Spin-wave stiffness of an itinerant ferromagnet

The spin-wave stiffness D is the coefficient in the long-wavelength dispersion ħω = Dq² of a transverse spin oscillation with wave vector q and angular frequency ω. We derive it from the frequency-dependent spin response of one band. At each line marked "Predict", work out your answer before you read on.

1. Premises and conventions

P1. Electrons move on a cubic Bravais lattice of N sites R, with one orbital per site and periodic boundary conditions. The hopping has a finite range, so the band energy ε(k) is an analytic, periodic function of k. It has the full cubic symmetry, which includes ε(−k) = ε(k).

P2. Two electrons of opposite spin on the same site repel each other with the energy I > 0. There is no spin–orbit coupling, no dipolar interaction and no static applied field, so the Hamiltonian is unchanged by a common rotation of all spins.

P3. The dynamics is that of time-dependent Hartree–Fock theory, linearised about a stationary state. This defines the random-phase approximation used here.

P4. The stationary state is a uniform, self-consistent ferromagnet at zero temperature, with its spin along +z. The two spin bands are filled to a common chemical potential. Their occupations f↑(k) and f↓(k) are 1 below it and 0 above it.

Angle brackets denote the average over the Brillouin zone, taken in the limit of large N:

⟨A⟩ = (1/N) Σ_k A(k).

The numbers of electrons per site are n↑ = ⟨f↑⟩ and n↓ = ⟨f↓⟩. Their sum is n = n↑ + n↓, and their difference is the spin polarisation m = n↑ − n↓ > 0.

Spins are measured in units of ħ, and fields that act on spins are measured in units of energy. Time is τ, the operator ∇ differentiates with respect to k, and σ is the vector of Pauli matrices in the basis (↑, ↓). For any vector A we write A⁺ = A_x + iA_y. We abbreviate E = ħω.

2. The exchange field

On one site, the 2 × 2 density matrix in spin space is fixed by the electron number n(R) and the mean spin s(R):

ρ(R) = n(R)/2 + s(R)·σ.

Here a scalar stands for that scalar times the unit matrix. For the on-site repulsion of P2, the Hartree potential is I n(R) and the Fock potential is −Iρ(R). Their sum is

V(R) = I n(R)/2 − h(R)·σ/2, with h(R) = 2I s(R).   (1)

The vector h is the exchange field. It points along the local spin and turns when that spin turns.

Predict: by how much does this field split the two spin bands in the stationary state?

In that state s = (0, 0, m/2), so h = (0, 0, Im). The term In/2 shifts both bands equally, and we absorb it in the chemical potential. The band energies are then

ε↑(k) = ε(k) − Δ/2, ε↓(k) = ε(k) + Δ/2, with Δ = Im.   (2)

The splitting Δ is the same at every k. Each occupation is therefore a function of ε(k) and inherits its cubic symmetry. In particular, f↑ and f↓ are even in k.

3. Response to a rotating transverse field

Let the total field acquire a small transverse part,

h⁺(R, τ) = h₊ exp[i(q·R − ωτ)].

We give ω an infinitesimal positive imaginary part, which switches the field on slowly from the distant past.

Predict: which one-electron states does this field connect?

The element of −h·σ/2 in row ↓ and column ↑ is −h⁺/2, and the factor exp(iq·R) adds q to the wave vector. The field thus takes the state (k, ↑) to the state (k+q, ↓), with the matrix element −(h₊/2) exp(−iωτ). The Hermitian conjugate element describes the reverse process.

The one-electron density matrix ρ of the whole crystal obeys iħ dρ/dτ = [H, ρ], where H is the Hartree–Fock Hamiltonian. Write H = H₀ + H₁ and ρ = ρ₀ + ρ₁, with the index 0 for the stationary state. To first order,

iħ dρ₁/dτ = [H₀, ρ₁] + [H₁, ρ₀].

Both H₀ and ρ₀ are diagonal in k and in spin, while H₁ flips the spin. The induced ρ₁ is therefore off-diagonal in spin, and n(R) and s_z(R) do not change at first order.

Let ρ₁(k) exp(−iωτ) be the element of ρ₁ in row (k+q, ↓) and column (k, ↑). The first commutator multiplies this element by the energy of the row state minus the energy of the column state. The second multiplies the element of H₁ by the occupation of the column state minus the occupation of the row state. Hence

E ρ₁(k) = [ε(k+q) − ε(k) + Δ] ρ₁(k) − (h₊/2)[f↑(k) − f↓(k+q)].   (3)

The transverse spin s⁺(R) is the element of the on-site matrix ρ(R) in row ↓ and column ↑. A Bloch state has the amplitude exp(ik·R)/√N on site R, so s⁺(R, τ) = s₊ exp[i(q·R − ωτ)] with s₊ = ⟨ρ₁⟩. Solving (3) for ρ₁(k) and averaging over k gives

s₊ = χ₀(q, E) h₊/2,   (4)

χ₀(q, E) = ⟨ [f↑(k) − f↓(k+q)] / [ε(k+q) − ε(k) + Δ − E] ⟩.   (5)

Equations (4) and (5) fix the sign and normalisation of the transverse (+−) susceptibility χ₀ of the independent electrons. Its denominator vanishes when E equals the energy needed to move one electron from (k, ↑) to (k+q, ↓).

4. Closing the feedback loop

The field in (4) is the total field. By (1), it is the sum of an external probe of amplitude b₊ and the field of the induced spin:

h₊ = b₊ + 2I s₊.

Predict: under what condition can s₊ be nonzero when the probe is absent?

Insert this h₊ in (4) to get s₊ = χ₀b₊/2 + Iχ₀s₊. The response to the probe is then

s₊ = χ b₊/2, with χ = χ₀/(1 − Iχ₀).   (6)

For b₊ = 0, a nonzero s₊ requires

1 = I χ₀(q, E).   (7)

This is the equation for the free transverse oscillations. The spin wave is the root E(q) that we now follow outward from q = 0.

5. The uniform mode

Predict: flipping one electron at fixed k costs the energy Δ. Does the root of (7) at q = 0 lie at Δ as well?

At q = 0 the band energies cancel in the denominator of (5), and the numerator averages to m:

χ₀(0, E) = m/(Δ − E).   (8)

Equation (7) becomes Δ − E = Im. Since Δ = Im by (2), the root is E = 0. The full response (6) is χ(0, E) = −m/E, which has no pole at Δ.

This zero agrees with the rotational invariance in P2. Tilting all spins by the same angle tilts the exchange field with them and produces another stationary state, so a uniform tilt does not oscillate.

6. Preparing the expansion in q

In (5), q appears both in the denominator and in the step function f↓(k+q).

Predict: how can you remove q from the occupations, so that no step function has to be differentiated?

Split (5) into an ↑ part and a ↓ part, and define

η = ε(k+q) − ε(k).

The ↑ part is ⟨f↑/(Δ − E + η)⟩. In the ↓ part, substitute k = −k′ − q. The zone average is unchanged, because the summand is periodic. The occupation becomes f↓(−k′) = f↓(k′). The energy difference becomes ε(−k′) − ε(−k′−q) = ε(k′) − ε(k′+q), which is −η evaluated at k′. Dropping the prime, we have

χ₀(q, E) = ⟨ f↑/(Δ − E + η) − f↓/(Δ − E − η) ⟩,   (9)

with both occupations taken at k.

Let v be the largest value of |∇ε| in the zone. The mean value theorem gives |η| ≤ v|q|. In the region

v|q| + |E| < Δ

no denominator in (9) vanishes. There χ₀ is real for real E and analytic in q and E, and we can drop the imaginary part of ω.

Predict: with which power of q does E(q) begin?

By (8), the derivative of Iχ₀ with respect to E at q = 0 and E = 0 is Im/Δ² = 1/Δ, which is not zero. The implicit function theorem then gives one real, analytic root E(q) near the origin, with E(0) = 0.

Next, reverse q in (9) and substitute −k for k. The occupations and η return to their former values, so χ₀(−q, E) = χ₀(q, E). The root is therefore even in q, and its series contains no term of first or third order. We count E as a quantity of order q².

7. Expansion to second order

Each fraction in (9) is the sum of a geometric series:

1/(Δ − E + η) = 1/Δ + (E − η)/Δ² + (E − η)²/Δ³ + …,

1/(Δ − E − η) = 1/Δ + (E + η)/Δ² + (E + η)²/Δ³ + ….

Since η is of order q and E is of order q², each square contributes η² at second order.

Predict: which terms will carry f↑ + f↓, and which will carry f↑ − f↓?

The second series enters (9) with a minus sign. Terms even in η therefore carry the difference of the occupations, and terms odd in η carry their sum:

χ₀ = m/Δ + mE/Δ² − ⟨(f↑ + f↓)η⟩/Δ² + ⟨(f↑ − f↓)η²⟩/Δ³ + ….   (10)

Now use the Taylor series

η = q·∇ε + (1/2)(q·∇)²ε + ….

The gradient ∇ε is odd in k and the occupations are even, so the term q·∇ε averages to zero. Through second order in q, the two averages in (10) are

⟨(f↑ + f↓)η⟩ = (1/2)⟨(f↑ + f↓)(q·∇)²ε⟩,

⟨(f↑ − f↓)η²⟩ = ⟨(f↑ − f↓)(q·∇ε)²⟩.

8. Cubic symmetry and the stiffness

Predict: do these two averages depend on the direction of q?

Take the cube axes as coordinate axes for k, and let f be either occupation. The reflection k_x → −k_x leaves f unchanged and reverses the signs of ∂²ε/∂k_x∂k_y and (∂ε/∂k_x)(∂ε/∂k_y). These mixed terms therefore average to zero, and so do those of the other pairs of axes. Permuting the axes shows that the three diagonal terms are equal, so each is one third of their sum. Thus

⟨f (q·∇)²ε⟩ = (q²/3)⟨f ∇²ε⟩,

⟨f (q·∇ε)²⟩ = (q²/3)⟨f |∇ε|²⟩.

The direction of q has dropped out. Define

B = (1/3)⟨ (f↑ + f↓)∇²ε/2 − (f↑ − f↓)|∇ε|²/Δ ⟩.   (11)

Then (10) becomes

χ₀(q, E) = m/Δ + (mE − Bq²)/Δ² + O(q⁴).   (12)

The remainder is of fourth order because χ₀ is even in q and E counts as q².

Predict: multiply (12) by I and read off the root.

With I = Δ/m we find

Iχ₀ = 1 + (E − Bq²/m)/Δ + O(q⁴).

The leading 1 satisfies (7) by itself, so the next term has to vanish. This gives E = Bq²/m, or in full

ħω = Dq² + O(q⁴),

D = [1/(3m)] (1/N) Σ_k [ (f↑ + f↓)∇²ε/2 − (f↑ − f↓)|∇ε|²/Δ ].   (13)

This is the spin-wave stiffness under P1 to P4, for q → 0 at fixed Δ > 0. The factor 1/N belongs with the convention that m is counted per site. Both terms in the bracket have the dimension energy × length², as D must.

9. The sign of D

Near the spin-wave root, 1 − Iχ₀ = (Dq² − E)/Δ and χ₀ = m/Δ to leading order. Equation (6) then gives

χ = m/(Dq² − E).

By the spectral representation of a linear response function, this pole of positive weight lies at the energy of an excitation that lowers the total spin by one unit. If D < 0, such an excitation lowers the energy, and the uniform ferromagnet is unstable.

Predict: what are the signs of the two contributions to (13)?

For the first, apply Gauss's theorem to the occupied region of either band. Contributions from opposite faces of the zone cancel by periodicity. The average ⟨f ∇²ε⟩ is therefore the outward flux of ∇ε through the Fermi surface, divided by the volume of the zone. The energy rises on leaving the occupied region, so this contribution is positive or zero.

For the second, note that ε↑(k) < ε↓(k), so f↑ ≥ f↓ at every k. With its minus sign, this contribution is negative or zero. The sign of D is set by the balance between the two.

Predict: is a state with a full ↑ band and an empty ↓ band stable?

It has m = 1 and no Fermi surface. The first contribution vanishes and leaves D = −⟨|∇ε|²⟩/(3Δ). This is negative unless the band is flat, so that state is unstable although it is fully polarised.

10. Adding core spins

A double-exchange model has a localised core spin on each site in addition to the band electrons. We include it through one more premise.

P5. Each site carries a classical spin vector S(R) of fixed length S, coupled to the mean electron spin by the energy −J S(R)·s(R), with J > 0. In the stationary state all core spins point along +z. The repulsion I may now be zero.

The electrons feel the field h = 2I s + J S(R), so their splitting becomes

Δ = Im + JS.   (14)

Equations (4), (5) and (12) were derived for a given splitting and did not use the relation Δ = Im. They still hold with the Δ of (14). The feedback between s₊ and h₊ has to be worked out again.

Predict: the core spins do not hop, but they have to precess along with the electrons. At the same Δ and the same occupations, will they raise or lower the magnitude of D?

A core spin feels the field J s(R) and obeys the torque equation

ħ dS(R)/dτ = S(R) × J s(R).

Add i times the y component to the x component, and put S_z = S and s_z = m/2, which hold to first order. The result is

ħ dS⁺/dτ = −i(Jm/2) S⁺ + iJS s⁺.

For a wave S⁺ = S₊ exp[i(q·R − ωτ)] this reads

E S₊ = (Jm/2) S₊ − JS s₊,

so that S₊ = 2JS s₊/(Jm − 2E). Without a probe, the transverse field on the electrons is h₊ = 2I s₊ + J S₊ = 2I_eff(E) s₊. Inserting it in (4) gives the condition for a free oscillation:

1 = I_eff(E) χ₀(q, E), with I_eff(E) = I + J²S/(Jm − 2E).   (15)

This is (7) with a frequency-dependent interaction. For 2|E| < Jm we can expand it, and (14) gives

I_eff(E) = Δ/m + 2SE/m² + O(E²).

Multiplying by (12), we get

I_eff χ₀ = 1 + [(m + 2S)E − Bq²]/(mΔ) + O(q⁴).

The root at q = 0 is again E = 0. The coefficient of E is nonzero and χ₀ is even in q, so the argument of section 6 applies again. The stiffness under P1 to P5 is

D = B/(m + 2S).   (16)

The numerator is the same band quantity (11) as before. The denominator is twice the total spin per site, that of the electrons plus that of the core. The core spins thus lower the magnitude of D by the factor m/(m + 2S), and S = 0 gives back (13).

11. The simple-cubic band and the double-exchange limit

Take a simple-cubic lattice with lattice constant a and nearest-neighbour hopping energy t > 0. With the phases X = k_x a, Y = k_y a and Z = k_z a, the band is

ε = −2t(cos X + cos Y + cos Z).   (17)

It extends from −6t to 6t. Differentiation gives

∇²ε = −a²ε,

|∇ε|² = 4t²a²(sin²X + sin²Y + sin²Z).

Let 0 < n < 1, and let ε_F be the value of ε up to which the ↑ band has to be filled to hold all n electrons. The ↓ band is empty if its lowest state lies above the highest occupied ↑ state. By the band energies in (2), this means Δ > ε_F + 6t. In this saturated state f↓ = 0 and m = n.

Define

W = −⟨f↑ ε⟩,

G = 4t²⟨f↑ (sin²X + sin²Y + sin²Z)⟩.

The quantity W is the energy per site gained by hopping. Equation (11) becomes B = (a²/3)(W/2 − G/Δ), and (16) gives

D = [a²/(n + 2S)] [W/6 − G/(3Δ)].   (18)

Predict: the double-exchange limit is J → ∞ at fixed t, n, S and I. Does the stiffness grow without bound?

In the saturated state the occupations do not depend on J, so neither W nor G does. The term G/(3Δ) goes to zero, and D rises to the finite limit

D∞ = a²W/[6(n + 2S)].   (19)

At fixed filling W is proportional to t. In this limit the stiffness is therefore set by the hopping, and J has dropped out.

Predict: in this limit, can you solve (15) without taking q small?

At any fixed q and E, the quantities η and E stay bounded while Δ grows. The series of section 7 then becomes an expansion in 1/Δ:

χ₀ = n/Δ + (nE − ⟨f↑η⟩)/Δ² + O(1/Δ³).

Likewise I_eff = Δ/n + 2SE/n² + O(1/J). The product is

I_eff χ₀ = 1 + [(n + 2S)E − ⟨f↑η⟩]/(nΔ) + O(1/J²),

so the root tends to E = ⟨f↑η⟩/(n + 2S).

By the addition theorem for the cosine, the x direction contributes to η the amount

2t cos X [1 − cos(q_x a)] + 2t sin X sin(q_x a).

The term in sin X is odd in k and averages to zero. Cubic symmetry gives 2t⟨f↑ cos X⟩ = W/3. Adding the three directions, we obtain

ħω = {W/[3(n + 2S)]} [3 − cos(q_x a) − cos(q_y a) − cos(q_z a)].   (20)

At small q the last bracket is q²a²/2, which reproduces (19). At the zone corner q = (π/a)(1, 1, 1) the bracket is 6, and the energy has its maximum 2W/(n + 2S).

12. Numerical illustration: a model manganite

We represent a manganite by the band (17) with one core spin per site. All parameters are assumed: a = 4 Å, t = 0.2 eV, S = 1.5, n = 0.5 and I = 0. The results belong to this model.

Predict: where is ε_F for n = 1/2, and can you find G without doing an integral over the Fermi sea?

Shifting X, Y and Z by π reverses the sign of ε. Half of the zone therefore has ε < 0, and ε_F = 0. The condition for saturation becomes Δ > 6t.

The same shift turns f↑ into 1 − f↑ and leaves sin²X unchanged. Hence ⟨f↑ sin²X⟩ = ⟨sin²X⟩/2 = 1/4. The three directions together give

G = 3t².

For W, cubic symmetry gives W = 6t⟨f↑ cos Z⟩. Fix X and Y, and put u = cos X + cos Y. The occupied values of Z are those with cos Z > −u.

Predict: which values of u contribute to W?

For |u| > 1 the whole range of Z is either occupied or empty, and the average of f↑ cos Z over Z is zero. For |u| < 1 the occupied range is |Z| < Z₀, with cos Z₀ = −u. The average over Z is then (sin Z₀)/π = √(1 − u²)/π.

It remains to average over u. For uniformly distributed X, the variable c = cos X has the probability density 1/[π√(1 − c²)], and the same holds for cos Y. The density g(u) of their sum is even in u. For 0 < u < 2 it is the convolution

g(u) = (1/π²) ∫ dc / √[(1 − c²)(1 − (u − c)²)],

with c running from u − 1 to 1. Substitute c = u/2 + (1 − u/2) sin φ, with φ from −π/2 to π/2, and put r = (2 − u)/(2 + u). The square root becomes

(1 − u/2)(1 + u/2) cos φ √(1 − r² sin²φ),

while dc = (1 − u/2) cos φ dφ. It follows that

g(u) = (4/π²) K(r²)/(2 + u).   (21)

Here K(r²) is the complete elliptic integral of the first kind, the integral of 1/√(1 − r² sin²φ) over φ from 0 to π/2. Positive and negative u contribute equally to W, so

W = (12t/π) ∫₀¹ g(u) √(1 − u²) du.   (22)

Numerical integration gives W = 1.0024 t, which is 200.5 meV. With n + 2S = 7/2, equation (19) gives the stiffness in the double-exchange limit:

D∞ = 153 meV Å².

By (20), the spin-wave energy at the zone corner is 115 meV.

Predict: if J is lowered to a finite value, can D turn negative while the state is still saturated?

Insert G = 3t² in (18) and divide by (19):

D/D∞ = 1 − 6t²/(WΔ).   (23)

Saturation requires Δ > 6t, and the integral (22) gave W > t. The subtracted term is therefore smaller than 1, and D is positive throughout the saturated range at this filling.

For an assumed coupling J = 2 eV, equation (14) gives Δ = 3.0 eV. This is 15 t, so the state is saturated. Equation (23) gives D/D∞ = 0.601, and the stiffness of the model at this coupling is

D = 91.8 meV Å².

The stiffness climbs from almost zero toward the double-exchange limit D∞ as J grows, as the figure shows for fixed t = 0.2 eV, S = 1.5, n = 0.5, a = 4 Å and I = 0. The curve follows (23) and starts at J = 6t/S = 0.80 eV, below which the state is no longer saturated. The shortfall from D∞ decreases only as 1/J, so D reaches nine tenths of the limit only at J = 8.0 eV.

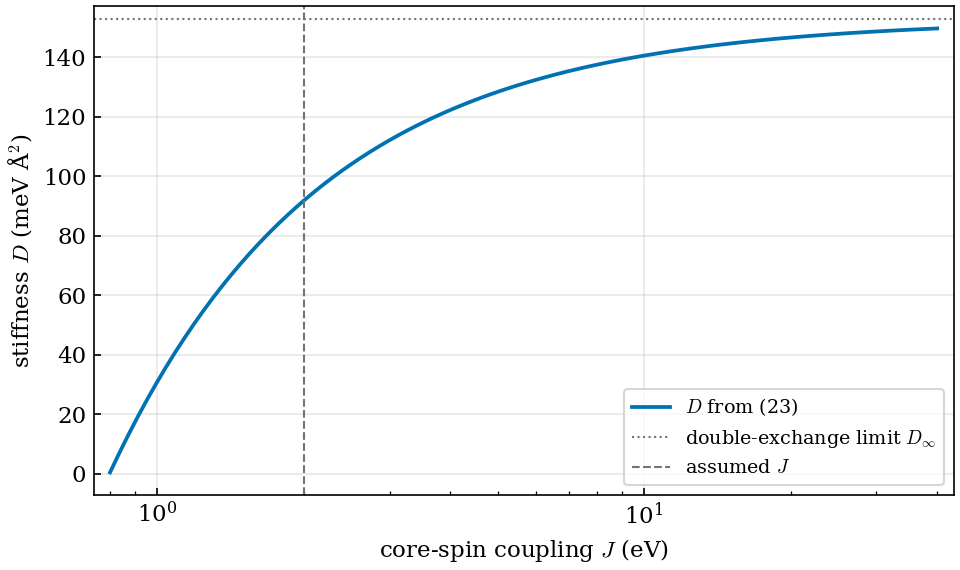

